# Induction time to a critical reactive film in hydrogen fluoride vapour etching

In the model of this guide, an oxide surface exposed to hydrogen fluoride and water vapour carries a thin reactive film, and etching starts when that film reaches a critical thickness. The waiting time is called the **induction time**. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises

**P1. One variable describes the film.** The surface is flat and uniform, and it holds $N$ water molecules per unit area. With a fixed volume $v$ per molecule, the film thickness is $L=vN$. This is an equivalent thickness, treated as a continuous variable.

**P2. Conditions are steady and the start is dry.** The wafer temperature and the gas composition are constant from $t=0$ onward, and $L(0)=0$.

**P3. The gas supplies water at a constant rate.** A flux $\Phi>0$ of molecules per unit area and time joins the film, independently of $L$.

**P4. Evaporation is first order.** Each water molecule in the film leaves with probability $k_e$ per unit time, so the loss per unit area and time is $k_eN$.

**P5. A slow reaction makes more water.** We take the net reaction to be

$$\mathrm{SiO_2+4\,HF\rightarrow SiF_4+2\,H_2O}.$$

Below the critical thickness it consumes $k_rN$ formula units of oxide per unit area and time. The constant $k_r\ge 0$ includes the effect of the fixed HF pressure. The silicon tetrafluoride leaves, and both water molecules join the film.

**P6. Onset is a threshold.** "Etching starts" means that $L$ first reaches a fixed value $L_c>0$, as distinct from the slow reaction of P5 that precedes it. The time at which this happens is $t_i$. The rate laws P3 to P5 are assumed for $0\le L\le L_c$.

## 2. The balance equation

> **Predict.** Three processes change $N$. Which of them act on a dry surface, and which can be merged into one term?

Adding the supply, the production of two water molecules per formula unit and the evaporation gives

$$\frac{dN}{dt}=\Phi+2k_rN-k_eN .$$

The supply is the one term that survives at $N=0$. The other two are both proportional to $N$ and can be merged. Multiply by the constant $v$ and define

$$J=v\Phi,\qquad g=2k_r,\qquad \lambda=g-k_e .$$

The result is

$$\frac{dL}{dt}=J+\lambda L,\qquad L(0)=0. \tag{1}$$

Here $J$ is a thickness per unit time, while $g$, $k_e$ and $\lambda$ are inverse times. The quantity $g$ is the **autocatalytic gain**: water promotes a reaction that produces water. In our sign convention, $\lambda>0$ means that gain exceeds evaporation, and $\lambda<0$ means that evaporation exceeds gain.

## 3. Solving for the thickness

> **Predict.** By what function should you multiply $dL/dt-\lambda L$ to turn it into a single derivative?

The function is $e^{-\lambda t}$. By the product rule and equation (1),

$$\frac{d}{dt}\left(Le^{-\lambda t}\right)=\left(\frac{dL}{dt}-\lambda L\right)e^{-\lambda t}=Je^{-\lambda t}.$$

Integrate from $0$ to $t$. The lower limit on the left contributes zero because the surface starts dry, so for $\lambda\ne0$

$$Le^{-\lambda t}=\frac{J}{\lambda}\left(1-e^{-\lambda t}\right).$$

Multiplying by $e^{\lambda t}$ gives

$$L(t)=\frac{J}{\lambda}\left(e^{\lambda t}-1\right). \tag{2}$$

For $\lambda=0$, direct integration of (1) gives $L=Jt$. In both cases the growth speed is

$$\frac{dL}{dt}=Je^{\lambda t}>0 .$$

The film therefore thickens whatever the sign of $\lambda$, and it can pass through $L_c$ at most once. Its growth accelerates for $\lambda>0$ and slows down for $\lambda<0$.

## 4. Does the film reach the threshold?

> **Predict.** The thickness rises at every instant. Is that enough to make it reach $L_c$?

It is not, because a rising function can be bounded. Take the two cases in turn.

**Case $\lambda\ge0$.** The growth speed is at least $J$, so $L\ge Jt$. The threshold is reached no later than the time $L_c/J$.

**Case $\lambda<0$.** Writing $\lambda=-|\lambda|$ in (2) gives

$$L(t)=L_\infty\left(1-e^{-|\lambda|t}\right),\qquad L_\infty=\frac{J}{|\lambda|}. \tag{3}$$

At the thickness $L_\infty$, the net loss $|\lambda|L$ would equal the supply $J$. Expression (3) takes every value from zero up to $L_\infty$, but stays below $L_\infty$ at every finite time. If $L_\infty>L_c$, the film meets the threshold on its way up. If $L_\infty\le L_c$, it does not. Hence

$$\boxed{\text{for }\lambda<0,\text{ etching never starts if } J\le|\lambda|L_c .} \tag{4}$$

The equality $J=|\lambda|L_c$ defines the **no-start boundary**. It belongs to the no-start side, because there the film approaches $L_c$ without arriving at a finite time.

Both cases fit into one statement: etching starts if and only if

$$J+\lambda L_c>0 .$$

By (1), this says that the growth speed must still be positive at the threshold.

## 5. The induction time

> **Predict.** Set $L=L_c$ in (2) and solve for the time. Where will the starting condition appear in your formula?

Setting $L(t_i)=L_c$ and multiplying by $\lambda/J$ gives

$$e^{\lambda t_i}=1+\frac{\lambda L_c}{J}.$$

The right side is positive when $J+\lambda L_c>0$, so the starting condition is the condition for a real logarithm. Taking that logarithm,

$$\boxed{t_i=\frac{1}{\lambda}\ln\left(1+\frac{\lambda L_c}{J}\right).} \tag{5}$$

For $\lambda>0$ the logarithm is positive. For $\lambda<0$ its argument lies between 0 and 1, so the logarithm and $\lambda$ are both negative. The time is positive in either case. Results (4) and (5) hold under premises P1 to P6.

> **Predict.** What does (5) become as $\lambda\to0$? Does a larger $\lambda$ lengthen or shorten the wait?

Define the supply time $\tau$ and a dimensionless feedback $x$ by

$$\tau=\frac{L_c}{J},\qquad x=\frac{\lambda L_c}{J}=\lambda\tau .$$

Since $L$ rises strictly, we can add up the times $dL/(J+\lambda L)$ spent on each increment of thickness. With $u=L/L_c$ and $x>-1$,

$$t_i=\int_0^{L_c}\frac{dL}{J+\lambda L}=\tau\int_0^1\frac{du}{1+xu}=\tau\,\frac{\ln(1+x)}{x}. \tag{6}$$

This reproduces (5) by a second route. For $|x|<1$, the series of the logarithm gives

$$t_i=\tau\left(1-\frac{x}{2}+\frac{x^2}{3}-\dots\right),$$

so $t_i\to\tau$ as $\lambda\to0$, in agreement with $L=Jt$. For each $u>0$, the integrand $1/(1+xu)$ falls as $x$ rises. A larger $\lambda$ therefore shortens the wait at fixed $J$ and $L_c$. The point $\lambda=0$, where gain and evaporation cancel, has a finite induction time and is distinct from the no-start boundary at $x=-1$.

## 6. Approaching the boundary

Measure the distance from the boundary by the **margin**

$$\delta=1+x=\frac{J+\lambda L_c}{J}.$$

This is the growth speed at the threshold divided by the initial growth speed. A film with $\lambda<0$ that does reach the threshold has $0<\delta<1$.

> **Predict.** As $\delta\to0$, does $t_i$ grow like $1/\delta$, like $1/\sqrt{\delta}$, or more slowly than either?

Substituting $x=\delta-1$ in (6) gives

$$t_i=\tau\,\frac{\ln(1/\delta)}{1-\delta}=\tau\ln\frac1\delta+\tau\,\frac{\delta\ln(1/\delta)}{1-\delta}. \tag{7}$$

The last term tends to zero, because $\delta\ln(1/\delta)\to0$. The divergence is thus logarithmic, slower than either power. In this limit, each tenfold reduction of the margin adds a time $\tau\ln10$.

> **Predict.** Does a slow divergence mean that $t_i$ is insensitive to the supply?

Differentiate (5) at fixed $\lambda$ and $L_c$:

$$\frac{\partial t_i}{\partial J}=\frac1\lambda\,\frac{-\lambda L_c/J^2}{1+\lambda L_c/J}=-\frac{\tau}{J\delta}.$$

The relative sensitivity is then

$$S=\frac{\partial\ln t_i}{\partial\ln J}=-\frac{\tau}{\delta\,t_i}. \tag{8}$$

By (7), $\delta\,t_i\to0$ at the boundary, so $|S|$ grows without limit. Moreover, $|\lambda|L_c=J(1-\delta)$. Lowering the supply by the fraction $\delta$ therefore brings the wafer onto the boundary (4).

## 7. Warming the wafer

To compare wafers at different constant temperatures we add one premise.

**P7. Temperature acts through evaporation.** The quantities $J$, $g$ and $L_c$ are held independent of the absolute temperature $T$, and evaporation follows the Arrhenius law

$$k_e(T)=k_0\exp\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{9}$$

Here $E>0$ is an activation energy, $k_B$ is the Boltzmann constant and $k_0$ is the evaporation rate at a reference temperature $T_0$.

> **Predict.** Which value must $k_e$ reach to prevent the start? Is it enough to match the gain $g$?

Matching the gain gives $\lambda=0$, for which $t_i=\tau$. To prevent the start, evaporation at the threshold must offset the supply as well. Setting $J+(g-k_e)L_c=0$ gives the critical rate

$$k_*=g+\frac{J}{L_c}=g+\frac1\tau .$$

Put $k_e=k_*$ in (9) and take logarithms. The boundary temperature $T_*$ obeys

$$\frac1{T_*}=\frac1{T_0}-\frac{k_B}{E}\ln\frac{k_*}{k_0}, \tag{10}$$

provided the right side is positive. Since $k_e$ rises with $T$, warming lowers $\lambda$ and lengthens the induction time. For $T\ge T_*$, etching never starts.

> **Predict.** How does the margin depend on $T_*-T$ just below the boundary, and what does that imply for $t_i$?

The margin can be written as

$$\delta=1+\tau(g-k_e)=\tau\left[k_*-k_e(T)\right].$$

From (9), $dk_e/dT=Ek_e/(k_BT^2)$. Expanding to first order about $T_*$ and using $\tau k_*=1+g\tau$ gives

$$\delta\simeq\frac{T_*-T}{\Theta},\qquad \Theta=\frac{k_BT_*^2}{E\,(1+g\tau)} .$$

The ratio of $\delta$ to this linear expression tends to 1 as $T\to T_*$, so the difference of their logarithms tends to zero. Equation (7) then gives

$$t_i\simeq\tau\ln\frac{\Theta}{T_*-T}, \tag{11}$$

where the difference between the two sides vanishes as $T$ approaches $T_*$ from below.

## 8. Numerical illustration: a warm wafer close to the boundary

Take a model oxide-coated wafer with the following parameters. All six are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Critical thickness $L_c$ | 1 nm |
| Supply $J$ | 0.1 nm/s |
| Gain $g$ | 0.02 s⁻¹ |
| Reference temperature $T_0$ | 320 K |
| Evaporation rate $k_0$ at $T_0$ | 0.08 s⁻¹ |
| Activation energy $E$ | 0.45 eV |

The supply time is $\tau$ = 10 s, and the critical evaporation rate is $k_*$ = 0.120 s⁻¹. Equation (10) places the boundary at $T_*$ = 328.15 K, and the temperature scale in (11) is $\Theta$ = 17.2 K.

> **Predict.** The wafer is held at 328 K. Does etching start? If so, is the wait longer or shorter than $\tau$?

The wafer is 0.153 K below the boundary, so etching starts. Equation (9) gives $k_e$ = 0.1191 s⁻¹, and hence $\lambda$ = −0.09911 s⁻¹. Because $\lambda$ is negative, the wait exceeds $\tau$. The film heads towards $L_\infty$ = 1.009 nm, which leaves a margin $\delta$ = 0.00890. Equation (5) gives

**$t_i$ = 47.6 s.**

The limiting form (11) gives 47.2 s, lower by 0.96 percent. The sensitivity (8) is $S$ = −23.6, and a loss of 0.89 percent of the supply would prevent the start altogether.

The induction time $t_i$ is plotted against the distance $T_*-T$ below the boundary on a logarithmic axis, with the six assumed parameters held fixed. Towards the left, the full result (5) merges with the straight line of the limiting form (11), and each tenfold reduction of the distance adds $\tau\ln 10$ = 23.0 s to the wait. The wafer at 328 K lies in this logarithmic regime, whereas several kelvin below the boundary the limiting form clearly underestimates the wait.

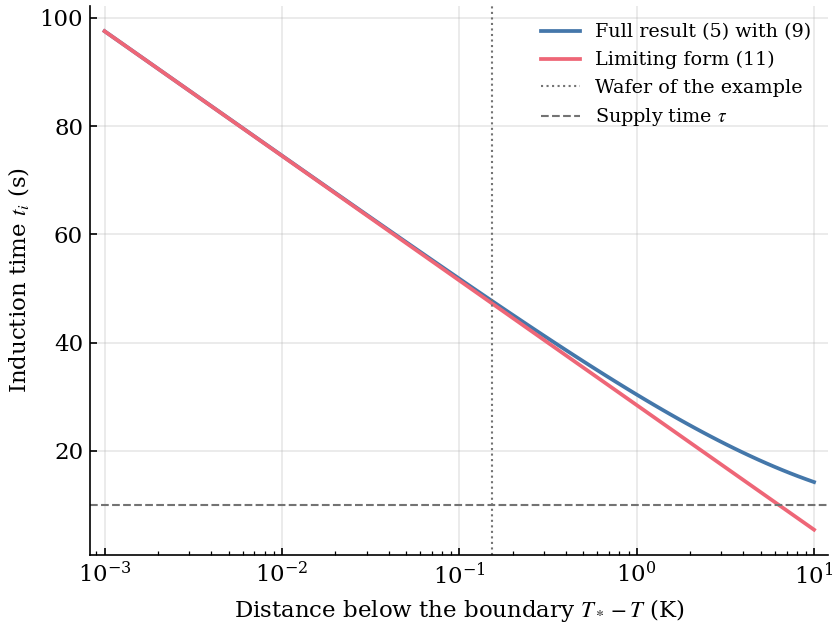

> **Predict.** With the same parameters, will cooling by 1 K and warming by 1 K change the outcome by comparable amounts?

Equations (9), (3) and (5) give the following values.

| $T$ (K) | $\lambda$ (s⁻¹) | $L_\infty$ (nm) | $t_i$ (s) |
|---|---|---|---|
| 327 | −0.09345 | 1.070 | 29.2 |
| 328 | −0.09911 | 1.009 | 47.6 |
| 329 | −0.1050 | 0.9522 | no start |

Cooling by 1 K shortens the wait by 18.5 s. Warming by 1 K carries the wafer across the boundary: the film levels off at 95.2 percent of the critical thickness, and etching does not start however long the exposure lasts.